\section{Vacuum-polarisation radiative-recoil correction of order $\alpha(Z\alpha)^5m^2/M$}

An electron loop inserted in one of two photons exchanged between an electron and a nucleus shifts the $S$ levels of a hydrogen-like atom at order $\alpha(Z\alpha)^5$. We derive this shift as an integral that depends on the ratio of the electron mass $m$ to the nuclear mass $M$. We then evaluate in closed form its term linear in $m/M$, the radiative-recoil correction.

\subsection{Premises and conventions}

We use $\hbar=c=1$, $e^2=4\pi\alpha$ and the metric $(+,-,-,-)$. Powers of $\alpha$ are counted at fixed $Z\alpha$. The derivation rests on four premises.

\begin{enumerate}
\item The electron has charge $-e$. The nucleus is a point Dirac particle of charge $Ze$ and mass $M>m$, without anomalous magnetic moment. The mass ratio and the reduced mass are
\begin{equation}
\eta=\frac{m}{M},\qquad m_r=\frac{mM}{m+M}=\frac{m}{1+\eta}.
\end{equation}

\item Both $\alpha$ and $Z\alpha$ are small expansion parameters. The unperturbed states are the Schr\"odinger--Coulomb states of mass $m_r$, with principal quantum number $n$, orbital quantum number $l$ and density at the origin
\begin{equation}
|\psi(0)|^2=\frac{(m_rZ\alpha)^3}{\pi n^3}\,\delta_{l0}.
\label{eq:psi}
\end{equation}

\item Momenta of order $m$ and above act on the atom through local operators added to the Schr\"odinger Hamiltonian. Their coefficients are fixed by the matching condition of nonrelativistic QED: the nonrelativistic theory must reproduce the QED scattering amplitude at threshold, order by order.

\item Amplitudes are averaged over the spins of both particles. The resulting shift of an $S$ level is that of the centre of gravity of its hyperfine components.
\end{enumerate}

Spinors are normalised by $\bar uu=1$, and the sum of Feynman diagrams is denoted by $iT$. The vertex is $ie\gamma^\mu$ for the electron and $-iZe\gamma^\mu$ for the nucleus. A fermion of mass $m$ has the propagator $i(\gamma\cdot p+m)/(p^2-m^2+i0)$. The photon propagator in Feynman gauge is written as $ig_{\mu\nu}D(K)$ with $K^2=-k^2$, so that $D=1/K^2$ for a free photon.

In the Born approximation $T$ is minus the Fourier transform of the potential. For slow particles, one-photon exchange gives $iT_1=(ie)(-iZe)\,iD$, and hence the potential
\begin{equation}
V(K)=-4\pi Z\alpha\,D(K),
\label{eq:pot}
\end{equation}
which for $D=1/K^2$ is the attractive Coulomb potential. An amplitude $T$ that does not depend on the momenta is equivalent to the potential $-T\delta^3(\mathbf r)$. In first-order perturbation theory it shifts a level by
\begin{equation}
\Delta E=-T\,|\psi(0)|^2.
\label{eq:shift}
\end{equation}

These premises select the diagrams to be computed. With one polarisation loop and $N$ exchanged photons, $T$ carries the factor $\alpha(Z\alpha)^N$, and Eqs.~\eqref{eq:psi} and \eqref{eq:shift} give a shift of order $\alpha(Z\alpha)^{N+3}$. By rotational invariance, spin-averaged operators contain derivatives in pairs. Each pair costs a factor $(Z\alpha)^2$, because atomic momenta are of order $m_rZ\alpha$. One-photon exchange thus supplies the orders $\alpha(Z\alpha)^4$ and $\alpha(Z\alpha)^6$, while the order $\alpha(Z\alpha)^5$ comes from two-photon exchange with both particles at rest.

\subsection{The polarisation insertion}

We take as known the one-loop electron polarisation of QED, renormalised at $k^2=0$. It multiplies the free photon propagator by $1+(\alpha/\pi)P$, where
\begin{equation}
P=2\int_0^1dz\,z(1-z)\ln\!\left[1+z(1-z)\frac{K^2}{m^2}\right].
\end{equation}
Introduce the variable $x=K/2m$ and put $z=(1+v)/2$. Then $P=\frac12\int_0^1dv\,(1-v^2)\ln[1+(1-v^2)x^2]$. In an integration by parts the boundary terms vanish, and
\begin{equation}
P(x)=x^2J(x),\qquad
J(x)=\int_0^1\frac{\rho(v)\,dv}{1+(1-v^2)x^2},\qquad
\rho(v)=v^2-\frac{v^4}{3}.
\label{eq:J}
\end{equation}
The function $J$ is positive and decreasing, with $J(0)=\frac13-\frac1{15}=\frac4{15}$.

Two integrals of $J$ will be needed. Their integrands are positive, so the $x$ integration may be done first, with $\int_0^\infty dx/(1+q^2x^2)=\pi/2q$ for $q>0$. The remaining integrals are elementary after the substitution $v=\sin\phi$:
\begin{align}
\int_0^\infty J(x)\,dx
&=\frac\pi2\int_0^1\frac{\rho(v)\,dv}{\sqrt{1-v^2}}
=\frac\pi2\left(\frac\pi4-\frac\pi{16}\right)=\frac{3\pi^2}{32},
\label{eq:mom0}\\
\int_0^\infty\frac{J(0)-J(x)}{x^2}\,dx
&=\frac\pi2\int_0^1\rho(v)\sqrt{1-v^2}\,dv
=\frac\pi2\left(\frac\pi{16}-\frac\pi{96}\right)=\frac{5\pi^2}{192}.
\label{eq:mom2}
\end{align}

We also need $P$ in closed form. Define
\begin{equation}
s=\sqrt{1+x^2},\qquad t=\ln(x+s),
\end{equation}
so that $x=\sinh t$ and $s=\cosh t$. With $b=s/x$ the denominator in Eq.~\eqref{eq:J} is $x^2(b^2-v^2)$, and polynomial division gives
\begin{equation}
P=\int_0^1dv\left[\frac{b^2(1-b^2/3)}{b^2-v^2}-1+\frac{b^2+v^2}{3}\right].
\end{equation}
Since $\int_0^1dv/(b^2-v^2)=t/b$ and $b^2=1+1/x^2$, this is
\begin{equation}
P=p_0+p_1t,\qquad
p_0=-\frac59+\frac1{3x^2},\qquad
p_1=\frac{(2x^2-1)\,s}{3x^3}.
\label{eq:Pclosed}
\end{equation}

To first order in the loop, the photon propagator is
\begin{equation}
D(K)=\frac1{K^2+\lambda^2}+\frac{\alpha}{4\pi m^2}\,J(x).
\label{eq:D}
\end{equation}
The mass $\lambda$ regulates the pole at $K=0$ and will be sent to zero after the matching. By Eq.~\eqref{eq:J} the second term is a superposition of propagators with masses $2m/\sqrt{1-v^2}$, and it is regular at $K=0$.

For $K\ll m$ we may replace $J(x)$ by $J(0)$. Equation~\eqref{eq:pot} then gives the Uehling contact potential and its level shift,
\begin{equation}
V_U(\mathbf r)=-\frac{4\alpha(Z\alpha)}{15m^2}\,\delta^3(\mathbf r),\qquad
E_U=-\frac{4\alpha(Z\alpha)^4}{15\pi n^3}\,\frac{m_r^3}{m^2}\,\delta_{l0}.
\label{eq:Uehling}
\end{equation}
This operator belongs to the nonrelativistic theory, and its iteration with the Coulomb potential has to be included in the matching at the next order.

\subsection{The two-photon-exchange skeleton}

Let $w^\mu=(1,0,0,0)$. The electron enters and leaves with momentum $p=mw$, and the nucleus with momentum $Mw$. One photon carries the momentum $k$ from the nucleus to the electron, and the other carries it back. For a particle at rest the spin average is $\frac12\sum u\bar u=(1+\gamma^0)/4$. Summed over the two orders of its vertices, the electron line gives $(ie)^2\,iL_m^{\mu\nu}$, where
\begin{equation}
L_m^{\mu\nu}=\frac14\,\mathrm{Tr}\left\{(1+\gamma^0)\left[
\frac{\gamma^\mu[\gamma\cdot(p+k)+m]\gamma^\nu}{k^2+2mk_0+i0}
+\frac{\gamma^\nu[\gamma\cdot(p-k)+m]\gamma^\mu}{k^2-2mk_0+i0}
\right]\right\}.
\end{equation}
The nuclear line gives $(-iZe)^2\,iL_M^{\mu\nu}$, with $M$ in place of $m$.

The traces of two and of four Dirac matrices yield
\begin{equation}
\frac14\,\mathrm{Tr}\left\{(1+\gamma^0)\gamma^\mu[\gamma\cdot(p\pm k)+m]\gamma^\nu\right\}
=2mw^\mu w^\nu\pm\left(w^\mu k^\nu+w^\nu k^\mu-g^{\mu\nu}k_0\right).
\end{equation}
We bring the two terms to a common denominator and leave the $i0$ implicit:
\begin{equation}
L_m^{\mu\nu}=\frac{4m\,\tau^{\mu\nu}}{(k^2)^2-4m^2k_0^2},\qquad
\tau^{\mu\nu}=k^2w^\mu w^\nu-k_0\left(w^\mu k^\nu+w^\nu k^\mu\right)+g^{\mu\nu}k_0^2.
\label{eq:L}
\end{equation}
This tensor is symmetric and even in $k$. It also obeys $k_\mu\tau^{\mu\nu}=0$, so terms proportional to $k_\mu k_\nu$ in either photon propagator drop out, and the amplitude does not depend on the covariant gauge chosen.

With $\mathbf k$ along the third axis, the nonzero components are $\tau^{00}=-|\mathbf k|^2$, $\tau^{03}=\tau^{30}=-k_0|\mathbf k|$ and $\tau^{11}=\tau^{22}=\tau^{33}=-k_0^2$. Therefore
\begin{equation}
\tau^{\mu\nu}\tau_{\mu\nu}=|\mathbf k|^4-2k_0^2|\mathbf k|^2+3k_0^4=(k^2)^2+2k_0^4.
\label{eq:tau}
\end{equation}

The product of the two lines has four terms, in which the ladder diagram and the crossed diagram each occur twice. We compensate by a factor $\frac12$. The two lines and the two photon propagators supply the factor $(-ie^2)(-iZ^2e^2)(iD)^2=Z^2e^4D^2$, and so
\begin{equation}
iT_2=\frac{Z^2e^4}{2}\int\frac{d^4k}{(2\pi)^4}\,D^2\,
\frac{16mM\,[(k^2)^2+2k_0^4]}{[(k^2)^2-4m^2k_0^2]\,[(k^2)^2-4M^2k_0^2]}.
\label{eq:T2mink}
\end{equation}

The electron poles in the $k_0$ plane lie at $\pm m+\sqrt{m^2+|\mathbf k|^2}-i0$ and at $\pm m-\sqrt{m^2+|\mathbf k|^2}+i0$. For $\mathbf k\ne0$ those with positive real part are below the real axis, and those with negative real part are above it. The same holds for the nuclear poles and for the singularities of $D$. The contour can therefore be rotated anticlockwise onto the imaginary axis. We set
\begin{equation}
k_0=iKy,\qquad |\mathbf k|=K\sin\theta,\qquad y=\cos\theta,\qquad
d^4k=4\pi i\,K^3\sin^2\theta\,dK\,d\theta,
\end{equation}
with $0\le\theta\le\pi$. A factor $K^4$ cancels between the numerator and the denominator of Eq.~\eqref{eq:T2mink}. With $Z^2e^4=16\pi^2(Z\alpha)^2$ we obtain
\begin{equation}
T_2=\frac{32(Z\alpha)^2mM}{\pi}\int_0^\infty dK\,K^3D^2
\int_0^\pi\frac{(1+2y^4)\sin^2\theta\,d\theta}{(K^2+4m^2y^2)(K^2+4M^2y^2)}.
\label{eq:T2eucl}
\end{equation}

Since $K/2m=x$ and $K/2M=\eta x$, partial fractions separate the two masses:
\begin{equation}
\frac1{(K^2+4m^2y^2)(K^2+4M^2y^2)}
=\frac1{16m^2M^2(1-\eta^2)x^2}\left[\frac1{\eta^2x^2+y^2}-\frac1{x^2+y^2}\right].
\label{eq:partial}
\end{equation}
Both terms lead to the angular integral
\begin{equation}
A(a)=\frac1\pi\int_0^\pi\frac{(1+2y^4)\sin^2\theta}{a^2+y^2}\,d\theta,\qquad a>0.
\end{equation}
To evaluate it, write $1+2y^4=(1+2a^4)+2(y^2-a^2)(y^2+a^2)$. The averages of $\sin^2\theta$ and $y^2\sin^2\theta$ over $0\le\theta\le\pi$ are $\frac12$ and $\frac18$. The average of $1/(a^2+y^2)$ is $1/(a\sqrt{1+a^2})$. Because $\sin^2\theta=(1+a^2)-(a^2+y^2)$, the average of $\sin^2\theta/(a^2+y^2)$ is $\sqrt{1+a^2}/a-1$. Hence
\begin{equation}
A(a)=(1+2a^4)\left(\frac{\sqrt{1+a^2}}{a}-1\right)+\frac14-a^2
=\frac1a-\frac34+G(a).
\label{eq:A}
\end{equation}
The last equality defines $G$, which as a function of $x$ reads
\begin{equation}
G(x)=\frac{s-1}{x}+2x^3(s-x)-x^2=\frac{x}{1+s}-\frac{x^2}{(x+s)^2}.
\label{eq:G}
\end{equation}
The second form follows from $s^2-x^2=1$. Together with $s\ge1$ and $(x+s)^2\ge2xs\ge x(1+s)$, it shows that
\begin{equation}
0\le G(x)\le\frac x2,\qquad \lim_{x\to0}\frac{G(x)}{x}=\frac12.
\label{eq:bound}
\end{equation}

Insert Eq.~\eqref{eq:partial} in Eq.~\eqref{eq:T2eucl} and use $K^3/x^2=8m^3x$. The result is
\begin{equation}
T_2=16(Z\alpha)^2\,\frac{m\eta}{1-\eta^2}\int_0^\infty dK\,D^2\,x\,[A(\eta x)-A(x)].
\end{equation}
By Eq.~\eqref{eq:A}, $x[A(\eta x)-A(x)]=(1-\eta)/\eta-x[G(x)-G(\eta x)]$. The skeleton integral thus takes the form
\begin{equation}
T_2=16(Z\alpha)^2m_r\int_0^\infty dK\,D(K)^2
\left\{1-\frac{\eta}{1-\eta}\,x\,[G(x)-G(\eta x)]\right\}.
\label{eq:skeleton}
\end{equation}
No expansion in $\eta$ has been made up to this point.

\subsection{Subtraction of the lower order}

The part of $D^2$ linear in $\alpha$ is twice the product of the two terms of Eq.~\eqref{eq:D}, the factor two counting the photons in which the loop can sit:
\begin{equation}
D^2\big|_{\alpha}=\frac{\alpha}{2\pi m^2}\,\frac{J(x)}{K^2+\lambda^2}.
\label{eq:D2}
\end{equation}
With this insertion the first term in the braces of Eq.~\eqref{eq:skeleton} diverges as $1/\lambda$ for $\lambda\to0$. We now show that the nonrelativistic theory contains the same divergence.

The sum of the Coulomb and Uehling potentials is given by Eq.~\eqref{eq:pot} with $D$ replaced by
\begin{equation}
D_{\rm NR}(K)=\frac1{K^2+\lambda^2}+\frac{\alpha}{4\pi m^2}\,J(0),
\end{equation}
where $K$ is now the modulus of the three-momentum transfer. At zero energy, the second Born term of this potential is
\begin{equation}
T_2^{\rm NR}=\int\frac{d^3K}{(2\pi)^3}\,\frac{[4\pi Z\alpha\,D_{\rm NR}(K)]^2}{K^2/2m_r}
=16(Z\alpha)^2m_r\int_0^\infty dK\,D_{\rm NR}(K)^2,
\label{eq:Born}
\end{equation}
of which we keep the part linear in $\alpha$. It has the same form and the same reduced-mass factor as the first term of Eq.~\eqref{eq:skeleton}, with $J(0)$ in place of $J(x)$. It describes one Coulomb exchange before or after the Uehling interaction. Its effect on the level is already contained in $E_U$, because Eq.~\eqref{eq:Uehling} was evaluated with the Coulomb wave function.

An operator with a further pair of derivatives would put two more powers of $K$ into this iteration. We define such integrals by dimensional continuation. They are then proportional to $\lambda$ on dimensional grounds and vanish as $\lambda\to0$.

By the matching condition, the new contact amplitude is the part of $T_2-T_2^{\rm NR}$ linear in $\alpha$:
\begin{equation}
T_c=\frac{8\alpha(Z\alpha)^2m_r}{\pi m^2}\int_0^\infty\frac{dK}{K^2+\lambda^2}
\left\{J(x)-J(0)-\frac{\eta}{1-\eta}\,xJ(x)\,[G(x)-G(\eta x)]\right\}.
\end{equation}
By Eq.~\eqref{eq:bound}, $|G(x)-G(\eta x)|\le x/2$. Equations~\eqref{eq:mom0} and \eqref{eq:mom2} then show that the expression in braces, divided by $x^2$, is absolutely integrable. We may therefore set $\lambda=0$, so that the measure becomes $dK/K^2=dx/(2mx^2)$.

Equations~\eqref{eq:psi} and \eqref{eq:shift}, with $m_r/m=1/(1+\eta)$, now give the level shift
\begin{equation}
\Delta E=E_0\,C(\eta),\qquad
E_0=\frac{\alpha(Z\alpha)^5}{\pi^2n^3}\,\frac{m_r^3}{m^2}\,\delta_{l0},
\label{eq:E0}
\end{equation}
where
\begin{equation}
C(\eta)=\frac4{1+\eta}\int_0^\infty\frac{J(0)-J(x)}{x^2}\,dx
+\frac{4\eta}{1-\eta^2}\int_0^\infty\frac{J(x)}{x}\,[G(x)-G(\eta x)]\,dx.
\label{eq:C}
\end{equation}
This is the polarisation contribution of order $\alpha(Z\alpha)^5$ for any mass ratio $0<\eta<1$.

\subsection{Expansion in the mass ratio}

By convention, the factor $m_r^3$ that comes from $|\psi(0)|^2$ stays unexpanded in $E_0$, and the recoil corrections are the terms of $C(\eta)$ that vanish with $\eta$. By Eq.~\eqref{eq:mom2} the first term of Eq.~\eqref{eq:C} is $c_0/(1+\eta)$, with
\begin{equation}
c_0=\frac{5\pi^2}{48}.
\end{equation}
The second term contains the two integrals
\begin{equation}
R=\int_0^\infty J(x)\,\frac{G(x)}{x}\,dx,\qquad
R_1(\eta)=\eta\int_0^\infty J(x)\,\frac{G(\eta x)}{\eta x}\,dx.
\end{equation}
By Eq.~\eqref{eq:bound}, the integrand of $R_1$ is bounded by $J(x)/2$ and tends to $J(x)/2$ as $\eta\to0$. The dominated convergence theorem and Eq.~\eqref{eq:mom0} give $R_1=3\pi^2\eta/64+o(\eta)$. Therefore
\begin{equation}
C(\eta)=\frac{c_0}{1+\eta}+\frac{4\eta}{1-\eta^2}\,[R-R_1(\eta)]
=c_0+c_1\eta+c_2\eta^2+o(\eta^2),
\label{eq:series}
\end{equation}
with
\begin{equation}
c_1=4R-c_0,\qquad c_2=c_0-\frac{3\pi^2}{16}=-\frac{\pi^2}{12}.
\end{equation}
The term $c_0E_0$ is the shift without recoil, and $c_1\eta E_0$ is the radiative-recoil correction. Equation~\eqref{eq:series} shows that no logarithm of the mass ratio appears at first or second order in $\eta$.

The expansion \eqref{eq:series} can be checked against a numerical integration of Eq.~\eqref{eq:C}: the figure shows $[C(\eta)-c_0]/\eta$ on a logarithmic $\eta$ axis, together with $c_1+c_2\eta$ and the constant $c_1$ evaluated below. As $\eta\to0$ the full result levels off at $c_1$, where a logarithm of the mass ratio would leave a finite slope, and hydrogen, with $\eta=5.45 \times 10^{-4}$, lies on this plateau. The term $c_2\eta$ describes the first departure from the plateau but overestimates it at larger mass ratios.

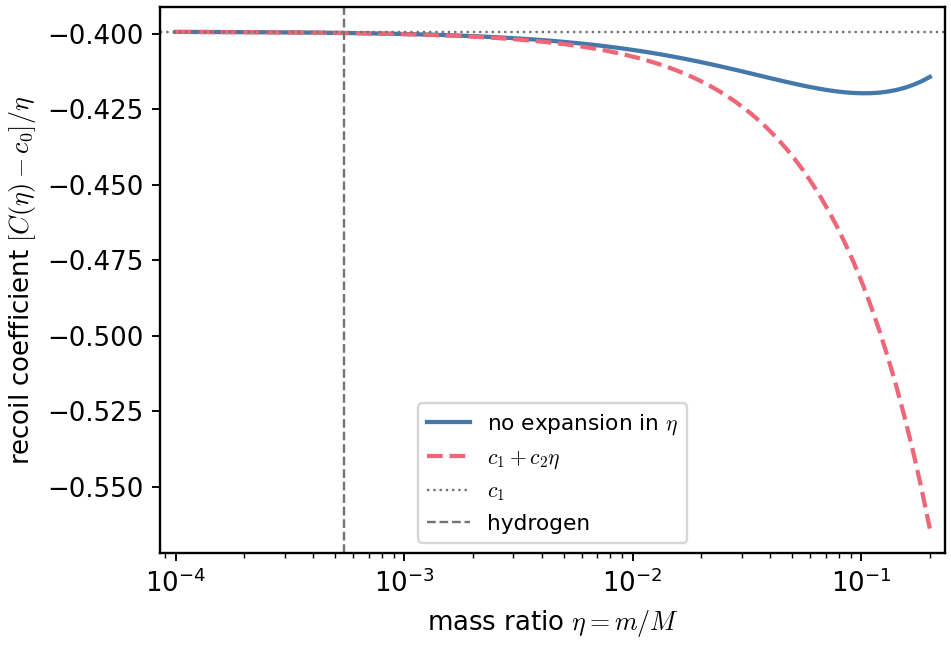

To evaluate $c_1$, write $c_0$ again as four times the integral in Eq.~\eqref{eq:mom2} and combine it with $4R$. The function $J$ is then multiplied by $(1+xG)/x^2$, and Eq.~\eqref{eq:G} gives $1+xG=s+2x^4(s-x)-x^3$. With $J=P/x^2$ and $J(0)=\frac4{15}$,
\begin{equation}
c_1=4\int_0^\infty\left[P(x)W(x)-\frac4{15x^2}\right]dx,\qquad
W=\frac s{x^4}+2(s-x)-\frac1x.
\label{eq:c1}
\end{equation}

\subsection{Evaluation of the recoil integral}

We reduce the integrand of Eq.~\eqref{eq:c1} to a total derivative and one elementary transcendental term. A prime denotes $d/dx$, so that $s'=x/s$ and $t'=1/s$. By Eq.~\eqref{eq:Pclosed}, $PW=p_0W+t\,p_1W$. Multiplying out with $s^2=1+x^2$, we find for the coefficient of $t$
\begin{equation}
p_1W=\frac13\left(4x+\frac2x+\frac1{x^5}-\frac1{x^7}-4s+\frac s{x^4}\right).
\end{equation}
The identities $(xs)'=2s-1/s$ and $(s^3/x^3)'=-3s/x^4$ turn this into
\begin{equation}
p_1W=U'+\frac23\left(\frac1x-\frac1s\right),
\end{equation}
where
\begin{equation}
U=\frac23\,x(x-s)+\frac49-\frac{s^3}{9x^3}-\frac1{12x^4}+\frac1{18x^6}.
\end{equation}
The integration constant $\frac49$ is chosen so that $U$ vanishes at infinity.

Next use $tU'=(tU)'-U/s$. The terms that no longer contain $t$ combine to
\begin{equation}
p_0W-\frac Us=\frac{16x}{9}-\frac2{9x^3}
+\frac1s\left(-\frac{16x^2}{9}-\frac89+\frac1{9x^2}-\frac5{36x^4}+\frac5{18x^6}\right).
\end{equation}
The terms proportional to $1/s$ are integrated with
\begin{equation}
(x^js)'=\frac{j\,x^{j-1}+(j+1)\,x^{j+1}}{s}.
\end{equation}
The case $j=1$ accounts for the first two terms in the bracket. The cases $j=-5$, $-3$ and $-1$, taken in that order, account for the other three. We obtain
\begin{equation}
p_0W-\frac Us-\frac4{15x^2}=Y',
\end{equation}
with
\begin{equation}
Y=\frac89\,x(x-s)+\frac1{9x^2}+\frac4{15x}
-s\left(\frac{19}{54x}-\frac{13}{108x^3}+\frac1{18x^5}\right).
\end{equation}
The integrand of Eq.~\eqref{eq:c1} has now become
\begin{equation}
PW-\frac4{15x^2}=(tU+Y)'+\frac23\,t\left(\frac1x-\frac1s\right).
\label{eq:total}
\end{equation}

Consider first the upper limit of the total derivative. For $x\to\infty$ we have $x(x-s)=-\frac12+O(x^{-2})$ and $s/x=1+O(x^{-2})$. Hence $U=O(x^{-2})$, and $tU\to0$ because $t$ grows logarithmically. The function $Y$ has a finite limit, so that
\begin{equation}
\lim_{x\to\infty}(tU+Y)=-\frac49-\frac{19}{54}=-\frac{43}{54}.
\end{equation}

At the lower limit we insert the series $t=x-\frac16x^3+\frac3{40}x^5+O(x^7)$ and $s=1+\frac12x^2-\frac18x^4+O(x^6)$:
\begin{align}
tU&=\frac1{18x^5}-\frac5{54x^3}-\frac1{9x^2}+\frac{13}{720x}-\frac4{27}+O(x),\\
Y&=-\frac1{18x^5}+\frac5{54x^3}+\frac1{9x^2}-\frac{13}{720x}+O(x).
\end{align}
All singular terms cancel in the sum, which tends to $-\frac4{27}$. The total derivative therefore contributes
\begin{equation}
\big[tU+Y\big]_0^\infty=-\frac{43}{54}+\frac4{27}=-\frac{35}{54}.
\label{eq:rational}
\end{equation}

In the last term of Eq.~\eqref{eq:total} we take $t$ as the integration variable, with $dx=s\,dt$. The geometric series $\coth t-1=2\sum_{j\ge1}e^{-2jt}$ has positive terms and may be integrated term by term:
\begin{equation}
\int_0^\infty t\left(\frac1x-\frac1s\right)dx
=\int_0^\infty t\,(\coth t-1)\,dt
=\sum_{j=1}^\infty\frac1{2j^2}=\frac{\pi^2}{12}.
\label{eq:pi2}
\end{equation}
Equations~\eqref{eq:c1}, \eqref{eq:total}, \eqref{eq:rational} and \eqref{eq:pi2} give
\begin{equation}
c_1=4\left(\frac23\cdot\frac{\pi^2}{12}-\frac{35}{54}\right)
=\frac{2\pi^2}{9}-\frac{70}{27}=-0.39935.
\end{equation}

\subsection{Result}

The vacuum-polarisation radiative-recoil correction is $c_1\eta E_0$, that is,
\begin{equation}
\boxed{\;\Delta E_{\rm pol}=\left(\frac{2\pi^2}{9}-\frac{70}{27}\right)
\frac{\alpha(Z\alpha)^5}{\pi^2n^3}\,\frac{m_r^3}{mM}\,\delta_{l0}.\;}
\label{eq:result}
\end{equation}
It holds for a point Dirac nucleus, for the spin-averaged level, with one electron loop, at leading order in $Z\alpha$ and at first order in $m/M$ with the factor $m_r^3$ kept whole. Since $c_1<0$, it lowers every $S$ level, by an amount proportional to $1/n^3$. Levels with $l\ne0$ are not shifted at this order, because their wave functions vanish at the origin.

Two-photon-exchange diagrams with a radiative photon on the electron line contribute at the same order. We take their contribution as a further premise, not derived here:
\begin{equation}
\Delta E_{\rm el}=c_e\,\eta E_0,\qquad
c_e=6\zeta(3)-2\pi^2\ln2+\frac{3\pi^2}{4}-14,
\end{equation}
where $\zeta$ is the Riemann zeta function. The shift \eqref{eq:shift} is linear in the contact amplitude, so the two contributions add. With $\frac34+\frac29=\frac{35}{36}$ and $14+\frac{70}{27}=\frac{448}{27}$,
\begin{equation}
\Delta E_{\rm el}+\Delta E_{\rm pol}
=\left(6\zeta(3)-2\pi^2\ln2+\frac{35\pi^2}{36}-\frac{448}{27}\right)
\frac{\alpha(Z\alpha)^5}{\pi^2n^3}\,\frac{m_r^3}{mM}\,\delta_{l0}.
\label{eq:sum}
\end{equation}
The bracket equals $-13.4670$.

\subsection{The $1S$ Lamb shift of hydrogen}

Take $Z=1$, $n=1$ and $l=0$, and model the proton as an assumed point Dirac particle; the numbers below are those of this model. We use $1/\alpha=137.036$ and the proton-to-electron mass ratio $M/m=1836.15$. Restoring $c$ and dividing by Planck's constant $h$, we find from Eq.~\eqref{eq:E0} the scales
\begin{equation}
\frac{E_0}{h}=1.8874\ \mathrm{MHz},\qquad
\frac{\eta E_0}{h}=1.0279\ \mathrm{kHz}.
\end{equation}
The polarisation terms derived above contribute to the $1S$ level as follows.

\begin{center}
\begin{tabular}{llr}
\hline
Term & Expression & Shift divided by $h$\\
\hline
Uehling term & $E_U$ & $-216.68$ MHz\\
Two photons, no recoil & $c_0E_0$ & $1.9404$ MHz\\
First order in $m/M$ & $c_1\eta E_0$ & $-410.49$ Hz\\
Second order in $m/M$ & $c_2\eta^2E_0$ & $-0.46$ Hz\\
\hline
\end{tabular}
\end{center}

Numerical integration of Eq.~\eqref{eq:C}, without expansion in $\eta$, gives the recoil part $[C(\eta)-c_0]E_0/h=-410.93$ Hz. It differs from the first-order term by 0.11 per cent. The vacuum-polarisation radiative-recoil correction \eqref{eq:result} to the $1S$ Lamb shift is thus
\begin{equation}
\frac{\Delta E_{\rm pol}}{h}=-0.4105\ \mathrm{kHz},
\end{equation}
which is 3.0 per cent of the sum \eqref{eq:sum}, $(\Delta E_{\rm el}+\Delta E_{\rm pol})/h=-13.84$ kHz.